\section*{Model}

I want the band edges, the coupling and the cubic stiffness of a row of identical silicon nitride cantilevers, starting from readings of a vibration localised on part of the row. I model the row as an infinite chain in which cantilever $n$ has one coordinate, its tip displacement $x_n$:
\begin{equation}\label{eq:chain}
\ddot x_n+\omega_0^2x_n+D\,(2x_n-x_{n+1}-x_{n-1})+\alpha x_n^3=0 .
\end{equation}
Here $D>0$ is the coupling stiffness and $\alpha>0$ the hardening cubic stiffness, both per unit mass. The unknowns are $\omega_0$, $D$ and $\alpha$; they are parameters of this model, and I take no property of the nitride as known. A drive above the band sets up the motion and is switched off before the readings, and I take the damping as zero while they are made. Angular and ordinary frequencies are related by $\omega=2\pi f$.

Without the cubic term, waves $x_n\propto\cos(qn-\omega t)$ obey
\begin{equation}\label{eq:band}
\omega^2=\omega_0^2+4D\sin^2(q/2),\qquad \omega_t^2=\omega_0^2+4D .
\end{equation}
The band runs from $\omega_0$ to its top $\omega_t$ at $q=\pi$, where neighbours move in antiphase.

\section*{Readings}

The readings are made for this exercise and rounded as data are. In each of three runs neighbours move in antiphase and the mode is centred on a cantilever, which I number $n=0$. The table gives the frequency $f$, the amplitude $a$ at the centre and the amplitude $b$ on the flank at $n=m=8$. Amplitudes are zero-to-peak values of the Fourier component at $f$.

\begin{center}
\begin{tabular}{cccc}
\hline
run & $f$ (Hz) & $a$ (nm) & $b$ (nm)\\
\hline
1 & $412378$ & $302$ & $223$\\
2 & $412610$ & $599$ & $230$\\
3 & $412475$ & $448$ & $249$\\
\hline
\end{tabular}
\end{center}

Each frequency has a standard error $\sigma_f=1$~Hz and each amplitude a standard error $\sigma_a=2$~nm, rounding included, and these errors are independent. In addition all amplitudes share one calibration factor $g$, nominally 1, with standard uncertainty $\sigma_g=3\%$.

\section*{Forward problem}

I insert $x_n=(-1)^nu_n\cos\omega t$ into \eqref{eq:chain}, use $\cos^3\theta=\tfrac34\cos\theta+\tfrac14\cos3\theta$ and keep the terms at the fundamental; the third harmonic returns in the last section. The alternating sign turns the coupling bracket into $(-1)^n(2u_n+u_{n+1}+u_{n-1})\cos\omega t$, so
\begin{equation}\label{eq:lattice}
D\,(u_{n+1}-2u_n+u_{n-1})-(\omega^2-\omega_t^2)\,u_n+\tfrac34\alpha u_n^3=0 .
\end{equation}
Far from the centre the equation is linear, and a slowly varying envelope decays there if $\omega>\omega_t$. I therefore scale as follows:
\begin{equation}\label{eq:scale}
\epsilon^2=\frac{\omega^2-\omega_t^2}{D},\qquad K^2=\frac{8D}{3\alpha},\qquad u_n=K\epsilon\,\varphi(\xi),\qquad \xi=\epsilon n .
\end{equation}
My premise is $\epsilon\ll1$. The second difference of $\varphi$ is then $\epsilon^2\varphi''+\epsilon^4\varphi''''/12+\dots$, and at leading order \eqref{eq:lattice} becomes
\begin{equation}\label{eq:envelope}
\varphi''-\varphi+2\varphi^3=0 .
\end{equation}
Multiplying by $\varphi'$ and integrating from infinity, where $\varphi$ vanishes, gives $\varphi'^2=\varphi^2-\varphi^4$. The maximum is thus $\varphi=1$, and the solution centred on $n=0$ is $\varphi=\mathrm{sech}\,\xi$. With peak amplitude $a=K\epsilon$ and width $\ell=1/\epsilon$, counted in cantilevers, I have
\begin{equation}\label{eq:mode}
u_n=a\,\mathrm{sech}\frac{n}{\ell},\qquad \ell^2=\frac{8D}{3\alpha a^2},\qquad \omega^2=\omega_t^2+\frac38\,\alpha a^2 .
\end{equation}
Since $D<\omega_t^2/4$, the ratio $\alpha a^2/\omega_t^2$ is below $2/(3\ell^2)$, so a broad mode is also weakly nonlinear. Expanding the square root of the last relation gives
\begin{equation}\label{eq:shift}
\omega-\omega_t=\frac{3\alpha a^2}{16\,\omega_t}\qquad(\ell\gg1).
\end{equation}

\section*{Inversion}

By \eqref{eq:mode}, $\omega^2$ is linear in $a^2$, with intercept $\omega_t^2$ and slope $s=3\alpha/8$. This line does not separate $D$ from $\omega_0$, so I need a width as well. A single run supplies two relations for three unknowns, so I need two runs. I take runs 1 and 2, which lie furthest apart in amplitude, and the flank reading of run 2, and I hold back the other four readings for a check.

With $\Delta=a_2^2-a_1^2$ the line through the two runs has
\begin{equation}\label{eq:line}
s=\frac{\omega_2^2-\omega_1^2}{\Delta},\qquad \alpha=\frac83\,s,\qquad \omega_t^2=\omega_1^2-s\,a_1^2 .
\end{equation}
In any run the ratio of centre to flank fixes the width, and with it $K$:
\begin{equation}\label{eq:width}
z=\mathrm{arcosh}\frac{a}{b},\qquad \ell=\frac{m}{z},\qquad K=a\ell .
\end{equation}
The definition of $K$ in \eqref{eq:scale} and the band relation \eqref{eq:band} then yield
\begin{equation}\label{eq:coupling}
D=s\,K_2^2,\qquad \omega_0^2=\omega_t^2-4D .
\end{equation}

From the readings I get $\ell_2=4.97$, $\alpha=7.53 \times 10^{22}\ \mathrm{m^{-2}\,s^{-2}}$ and $D=2.50 \times 10^{11}\ \mathrm{s^{-2}}$. The band runs from $f_0=380.4$~kHz to $f_t=412298.9$~Hz. Equation \eqref{eq:shift} puts run 1 at $79$~Hz and run 2 at $311$~Hz above the top. Run 2 is the narrowest mode of the three, and its expansion parameter is $\epsilon_2^2=0.041$.

\section*{How the errors carry through}

I work to first order in the errors. Those of frequency and centre amplitude displace run $j$ from the straight line by
\begin{equation}\label{eq:e}
e_j=2\omega_j\,\delta\omega_j-2s\,a_j\,\delta a_j .
\end{equation}
Differentiating \eqref{eq:line} gives
\begin{equation}\label{eq:dline}
\frac{\delta\alpha}{\alpha}=\frac{\delta s}{s}=\frac{e_2-e_1}{s\Delta},\qquad
\delta(\omega_t^2)=\frac{a_2^2e_1-a_1^2e_2}{\Delta}.
\end{equation}
For the width I differentiate $\cosh z=a/b$ logarithmically, which gives $\tanh z\,\delta z=\delta a/a-\delta b/b$. With $\delta\ell/\ell=-\delta z/z$ it follows that
\begin{equation}\label{eq:dK}
\frac{\delta K}{K}=(1-G)\frac{\delta a}{a}+G\,\frac{\delta b}{b},\qquad G=\frac{1}{z\tanh z}.
\end{equation}
Equation \eqref{eq:coupling} then leads to
\begin{equation}\label{eq:dD}
\frac{\delta D}{D}=\frac{e_2-e_1}{s\Delta}+2(1-G_2)\frac{\delta a_2}{a_2}+2G_2\frac{\delta b_2}{b_2},\qquad
\delta(\omega_0^2)=\delta(\omega_t^2)-4\,\delta D .
\end{equation}
The reading $a_2$ enters both the slope and $K_2$, so I must add its two contributions before squaring. They have opposite signs, because $G_2=0.672$ is below 1, and they partly cancel. An error in a squared angular frequency converts to hertz by $\delta f=\delta(\omega^2)/(4\pi\omega)$.

The next table lists the change in each result when one reading is raised by its standard error. The readings are independent, so each standard error in the last row is the root of the sum of squares in its column.

\begin{center}
\begin{tabular}{cccc}
\hline
reading & $\delta\alpha/\alpha$ (\%) & $\delta D/D$ (\%) & $\delta f_t$ (Hz)\\
\hline
$f_1$ & $-0.43$ & $-0.43$ & $1.34$\\
$f_2$ & $0.43$ & $0.43$ & $-0.34$\\
$a_1$ & $0.45$ & $0.45$ & $-1.40$\\
$a_2$ & $-0.90$ & $-0.68$ & $0.71$\\
$b_2$ & $0$ & $1.17$ & $0$\\
\hline
standard error & $1.17$ & $1.55$ & $2.10$\\
\hline
\end{tabular}
\end{center}

The sum of the row-by-row products of the $\alpha$ and $D$ columns, divided by the two standard errors, gives these random errors a correlation coefficient of $0.65$. The second relation in \eqref{eq:dD}, applied reading by reading, gives $f_0$ a standard error of $0.52$~kHz. This is more than a hundred times that of $f_t$, because the fractional error of $D$ multiplies the whole band width $\omega_t^2-\omega_0^2=4D$.

The largest entry for $D$ comes from the flank reading. With $b_2=a_2/\cosh z$ it equals
\begin{equation}\label{eq:flank}
2G_2\frac{\sigma_a}{b_2}=\frac{2\sigma_a}{a_2}\,\frac{\cosh^2z}{z\sinh z}.
\end{equation}
Its logarithmic derivative, $2\tanh z-1/z-\coth z$, increases with $z$ and passes through zero at $z=1.46$. In run 2 this term alone is therefore smallest at $7.3$ sites from the centre. At the site actually read the term is $1.1\%$ above its minimum, which bounds what another choice of $m$ could gain in it.

The calibration error acts on all amplitudes together. Multiplying them by $g$ leaves $a/b$ and $\ell$ unchanged, and sends $s$ to $s/g^2$ and $K$ to $gK$. The products $sa_1^2$ and $sK_2^2$ are invariant, so $\omega_t$, $D$ and $\omega_0$ do not depend on the calibration. The cubic stiffness scales as $g^{-2}$ and acquires the relative uncertainty $2\sigma_g$, which raises its total in quadrature to $6.1\%$.

\section*{Check on the readings held back}

The width law in \eqref{eq:mode} requires $K=a\ell$ to be the same in every run. Equations \eqref{eq:width} and \eqref{eq:dK} give the following values, whose random errors are independent.

\begin{center}
\begin{tabular}{ccc}
\hline
run & $\ell$ & $K$ (nm)\\
\hline
1 & $9.77$ & $2951\pm50$\\
2 & $4.97$ & $2974\pm18$\\
3 & $6.71$ & $3006\pm24$\\
\hline
\end{tabular}
\end{center}

The width changes by a factor of $1.97$ across the runs, while each pair of values of $K$ differs by less than twice the standard error of the difference.

The frequency law requires the residual $r=\omega_3^2-\omega_t^2-sa_3^2$ to vanish. By \eqref{eq:dline} its error is
\begin{equation}\label{eq:residual}
\delta r=e_3-(1-p)\,e_1-p\,e_2,\qquad p=\frac{a_3^2-a_1^2}{\Delta},
\end{equation}
where the $e_j$ are independent, with variances $(4\pi\omega_j\sigma_f)^2+(2sa_j\sigma_a)^2$. In hertz the residual is $2.1$, with a standard error of $2.2$. Both laws thus pass at the level of two standard errors, and the calibration factor drops out of both checks.

The plot below shows the envelopes $u_n=K_2\epsilon_j\,\mathrm{sech}(\epsilon_j n)$ of the three runs, with $K_2=2974$~nm and each $\epsilon_j$ computed from the measured frequency by \eqref{eq:scale}, using my estimates of $\omega_t$ and $D$. The mode becomes taller and narrower as its frequency rises above the top of the band. The curves pass through $a_1$, $a_2$ and $b_2$ by construction, and with no further adjustment they lie close to the amplitudes held back, $a_3$ at the centre and $b_1$ and $b_3$ at $n=8$.

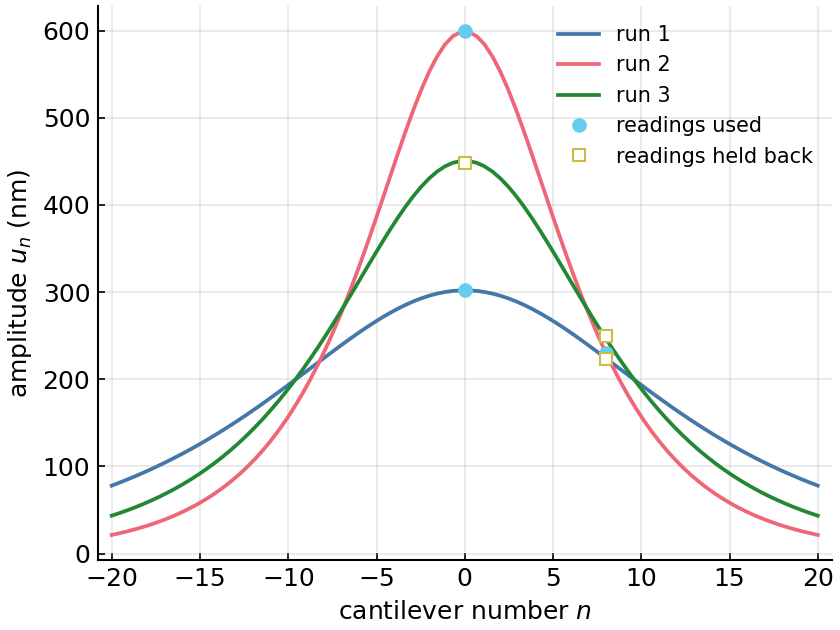

\section*{Bias from the finite width}

Two terms of relative order $\epsilon^2$ were dropped on the way to \eqref{eq:envelope}: the fourth derivative in the second difference, and the third harmonic. For the latter I add $(-1)^nv_n\cos3\omega t$ to $x_n$. At leading order its balance reads $(\omega_t^2-9\omega^2)v_n+\alpha u_n^3/4=0$ with $\omega=\omega_t$, so $v_n=\alpha u_n^3/(32\omega_t^2)$. The cross term $3\alpha u_n^2v_n\cos^2\omega t\cos3\omega t$ of the cubic force then adds $\tfrac34\alpha u_n^2v_n$ to the left side of \eqref{eq:lattice}. With $\kappa=D/\omega_t^2$, here $0.0372$, the envelope equation to this order is
\begin{equation}\label{eq:next}
\varphi''-\varphi+2\varphi^3+\epsilon^2\left(\frac{\varphi''''}{12}+\frac{\kappa\,\varphi^5}{6}\right)=0 .
\end{equation}
I put $\varphi=S+\epsilon^2\varphi_1$ with $S=\mathrm{sech}\,\xi$ and use $S''''=S-20S^3+24S^5$, which leaves
\begin{equation}\label{eq:linear}
\mathcal L\varphi_1\equiv\varphi_1''-\varphi_1+6S^2\varphi_1=-\frac{S-20S^3+24S^5}{12}-\frac{\kappa S^5}{6}.
\end{equation}
Direct differentiation gives $\mathcal LS=4S^3$, $\mathcal LS^3=8S^3-6S^5$ and $\mathcal L(\xi S')=2S-4S^3$. Matching powers of $S$, I find
\begin{equation}\label{eq:phi1}
\varphi_1=\frac{8S^3-7S+\xi S\tanh\xi}{24}+\frac{\kappa\,(S^3-2S)}{36}.
\end{equation}
The homogeneous equation has the odd solution $S'$ and, since the Wronskian is constant, a second solution that grows at infinity. The even decaying solution \eqref{eq:phi1} is therefore unique.

At a given frequency the amplitudes of the chain exceed those of \eqref{eq:mode} by
\begin{equation}\label{eq:offsets}
\delta a_j=a_j\,\epsilon_j^2\,\varphi_1(0),\qquad \delta b_2=a_2\,\epsilon_2^2\,\varphi_1(z_2),
\end{equation}
where to this order I may use the estimates $\epsilon_j=a_j/K_2$. The offsets are $\delta a_1=0.13$~nm, $\delta a_2=0.99$~nm and $\delta b_2=-1.70$~nm. My inversion treats them as errors of the readings, so \eqref{eq:e}, \eqref{eq:dline} and \eqref{eq:dD} with $\delta\omega_j=0$ give the bias of each estimate: $-0.41\%$ in $\alpha$, $-1.30\%$ in $D$ and $0.26$~Hz in $f_t$. Each is smaller than the corresponding random error, but that of $D$ exceeds half of it, so I subtract them.

For the undamped chain \eqref{eq:chain}, with a site-centred mode treated to first relative order in $1/\ell^2$ and errors propagated to first order, my result is
\begin{equation}\label{eq:result}
\begin{aligned}
f_t&=(412298.6\pm2.1)\ \mathrm{Hz},\\
f_0&=(379.9\pm0.5)\ \mathrm{kHz},\\
D&=2.53 \times 10^{11}\ \mathrm{s^{-2}}\quad(\pm1.5\%),\\
\alpha&=7.56 \times 10^{22}\ \mathrm{m^{-2}\,s^{-2}}\quad(\pm1.2\%\ \text{random},\ \pm6\%\ \text{calibration}).
\end{aligned}
\end{equation}
Put back into \eqref{eq:scale} with $\varphi=S+\epsilon^2\varphi_1$ at the frequencies $f_1$ and $f_2$, these values return the three amplitudes $a_1$, $a_2$ and $b_2$ to within a tenth of a nanometre.